# Multipole emission at long wavelength: limits and scaling

## Premises

Take nonrelativistic electrons (charge $-e$, mass $m_e$) bound to a fixed centre and radiating into vacuum, in first-order perturbation theory and SI units. A decay $i\to f$ emits a photon of angular frequency $\omega=ck$. The localised transition charge and current densities vary as $e^{-i\omega t}$, so current conservation reads $\nabla\cdot\mathbf j=i\omega\rho$.

Let $\psi=j_J(kr)Y_{JM}$, with spherical Bessel functions $j_J$ and orthonormal harmonics $Y_{JM}$, and let $\mathbf L=-i\,\mathbf r\times\nabla$. The magnetic (M$J$) and electric (E$J$) photon modes of angular momentum $J\ge1$ are

$$\mathbf u_{\rm mag}=\frac{\mathbf L\psi}{\sqrt{J(J+1)}},\qquad \mathbf u_{\rm el}=\frac{\nabla\times\mathbf u_{\rm mag}}{k}.$$

Fermi's golden rule gives the rate into one mode:

$$\Gamma=\frac{2k|a|^2}{\varepsilon_0\hbar c^2},\qquad a=\int\mathbf j\cdot\mathbf u^*\,d^3r.\tag{1}$$

The selection rules are $|J_i-J_f|\le J\le J_i+J_f$ and a parity factor $(-1)^J$ for E$J$, $(-1)^{J+1}$ for M$J$.

## Operators and rate

The Helmholtz equation gives $\nabla\times\mathbf L\psi=i[\nabla\partial_r(r\psi)+k^2\mathbf r\psi]$. Integrate the gradient by parts and use current conservation:

$$a_{\rm el}=\frac{-c}{\sqrt{J(J+1)}}\int\Big[\rho\,\partial_r(rj_J)+\frac{ik}{c}(\mathbf r\cdot\mathbf j)\,j_J\Big]Y_{JM}^*\,d^3r.\tag{2}$$

For $kr\ll1$, $j_J\simeq(kr)^J/(2J+1)!!$ and

$$\partial_r(rj_J)=\frac{(J+1)(kr)^J}{(2J+1)!!}\Big[1-\frac{(J+3)(kr)^2}{2(J+1)(2J+3)}+\dots\Big].\tag{3}$$

The leading term of (2) therefore follows from the charge density without knowledge of the current. This is **Siegert's theorem**. Since conjugating $Y_{JM}$ amounts to relabelling $M$, the operator is a sum over electrons,

$$Q_{JM}=-e\sum r^JY_{JM}.$$

The magnetic amplitude has the same magnitude with $Q$ replaced by $\mathcal M/c$, where $\mathcal M_{JM}=(J+1)^{-1}\int(\mathbf r\times\mathbf j)\cdot\nabla p\,d^3r$ and $p=r^JY_{JM}$. Insert the orbital current and the spin current, the curl of the density of moments $-g\mu_B\mathbf s$. With $\nabla\times(\nabla p\times\mathbf r)=(J+1)\nabla p$,

$$\mathcal M_{JM}=-\mu_B\sum\nabla(r^JY_{JM})\cdot\Big[\frac{2\mathbf l}{J+1}+g\,\mathbf s\Big].$$

Here $\mu_B=e\hbar/2m_e$, $g>0$, and $\mathbf l,\mathbf s$ are in units of $\hbar$.

Write each matrix element as a phase times a $3j$ symbol times a reduced element. Summing (1) over $M$ and final sublevels gives

$$A_{EJ}=\frac{2(J+1)\,k^{2J+1}}{\varepsilon_0\hbar\,J\,[(2J+1)!!]^2}\,\frac{|\langle f\|Q_J\|i\rangle|^2}{2J_i+1},\tag{4}$$

and $A_{MJ}$ follows with $Q\to\mathcal M/c$.

## Dimensional analysis

For an emitter of size $R$, write the last fraction in (4) as $b_E(eR^J)^2$ and its counterpart for $\mathcal M$ as $b_M(\mu_BR^{J-1})^2$. This defines dimensionless strengths $b_E$ and $b_M$. With the fine-structure constant $\alpha$,

$$A_{EJ}=8\pi\alpha\omega\,C_J\,b_E\,x^{2J},\qquad A_{MJ}=8\pi\alpha\omega\,C_J\,b_M\,\eta^2x^{2J},\tag{5}$$

$$x=kR,\qquad \eta=\frac{\hbar}{2m_ecR},\qquad C_J=\frac{J+1}{J\,[(2J+1)!!]^2}.$$

Long wavelength means $x\ll1$, and nonrelativistic confinement means $\eta\ll1$. The spin current has no divergence, so it enters (2) through the second term. Its scale relative to $eR^J$ is $k\mu_B/ec=x\eta=\hbar\omega/2m_ec^2$, which we also take to be small.

## Small and large size

To follow the rate through all $x$, assume the model current $\mathbf j=Ke^{-r/R}\nabla(r^JY_{JM})$ with constant $K$. Conservation fixes

$$\rho=\frac{iKJ}{\omega R}\,r^{J-1}e^{-r/R}\,Y_{JM}.$$

Insert both into (2) and expand with (3). The charge term receives a relative correction $-(J+3)x^2$, and the current term adds $+2x^2$. The two are of the same order and sum to $-(J+1)x^2$.

Each Cartesian component of this current contains a harmonic of degree $J-1$, which picks $j_{J-1}$ out of the mode in (1):

$$a_{\rm el}\propto\int_0^\infty r^{J+1}e^{-r/R}j_{J-1}(kr)\,dr=\frac{2^JJ!\,k^{J-1}R^{2J+1}}{(1+x^2)^{J+1}}.$$

The model's rate is thus (4) multiplied by $S=(1+x^2)^{-2J-2}$.

| Regime | Factor $S$ | Rate at fixed $R$ and $b_E$ |
|---|---|---|
| Small $x$ | $1-(2J+2)x^2+\dots$ | $\propto k^{2J+1}$ |
| Large $x$ | $x^{-4J-4}[1-(2J+2)/x^2+\dots]$ | $\propto k^{-2J-3}$ |

The rate falls to half of (4) at $x_{1/2}=\sqrt{2^{1/(2J+2)}-1}$. For large $J$ this approaches $\sqrt{\ln2/(2J+2)}$. As a function of $k$, the rate peaks at $x_{\rm p}=\sqrt{(2J+1)/(2J+3)}$.

The model's E3 rate follows the long-wavelength law (4) at small $x$, drops to half of it at $x_{1/2}$ = 0.301 and peaks at $x_{\rm p}$ = 0.882; beyond the peak it turns towards a $k^{-9}$ decline, while (4) keeps rising as $k^7$. Both rates are plotted for $J=3$ against $x=kR$ at fixed $R$ and $b_E$, in units of $8\pi\alpha c\,C_3b_E/R$.

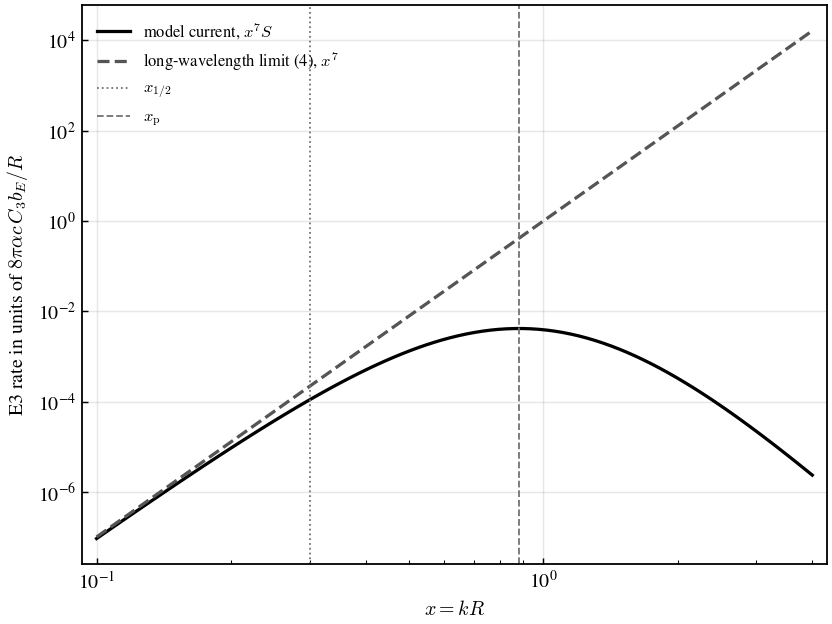

## Low and high order

At equal strengths, raising $J$ by one multiplies (5) by $q_Jx^2$, where

$$q_J=\frac{C_{J+1}}{C_J}=\frac{J(J+2)}{(J+1)^2(2J+3)^2}.$$

This starts at $q_1=3/100$ and behaves as $(1-3/J+\dots)/4J^2$ for large $J$. Neighbouring orders of equal parity compete in two ways:

- M$(J+1)$ against E$J$: the rate ratio is $q_J(x\eta)^2$, independent of size.
- E$(J+1)$ against M$J$: the ratio is $q_Jx^2/\eta^2\propto R^4$. The electric channel wins above $R_c=[\hbar/(2m_eck\sqrt{q_J})]^{1/2}$.

## Numbers for an octupole clock line

Take the given wavelength of the Yb⁺ E3 clock line, 467 nm. Assume a model ion with $R$ = 0.05 nm, $b_E$ = 1, $b_M$ = 1, and a decay from $J_i=7/2$ to $J_f=1/2$ with a change of parity. The results below belong to this model.

Here $x$ = 6.73 × 10⁻⁴ and $\eta$ = 0.00386. For lines of each order at this wavelength, (5) gives:

| $J$ | $A_{EJ}$ (s⁻¹) | $A_{MJ}$ (s⁻¹) |
|---|---|---|
| 1 | 7.44 × 10⁷ | 1110 |
| 2 | 1.01 | 1.51 × 10⁻⁵ |
| 3 | 8.29 × 10⁻⁹ | 1.24 × 10⁻¹³ |
| 4 | 4.34 × 10⁻¹⁷ | 6.48 × 10⁻²² |

The assumed levels allow E3 and M4. Their ratio M4/E3 is 7.81 × 10⁻¹⁴, so E3 sets the lifetime, 1.21 × 10⁸ s. At fixed strength this lifetime scales as $\lambda^7/R^6$, where $\lambda=2\pi/k$: doubling $R$ shortens it 64-fold.

The finite-size correction lowers the E3 rate by a fraction 3.62 × 10⁻⁶, and the spin scale $x\eta$ is 2.60 × 10⁻⁶. The E3 crossovers lie at $x_{1/2}$ = 0.301 and $x_{\rm p}$ = 0.882. At this wavelength, a model emitter must grow to $R$ = 22.4 nm before (4) overestimates its E3 rate twofold, whereas E2 overtakes M1 already at $R_c$ = 0.288 nm.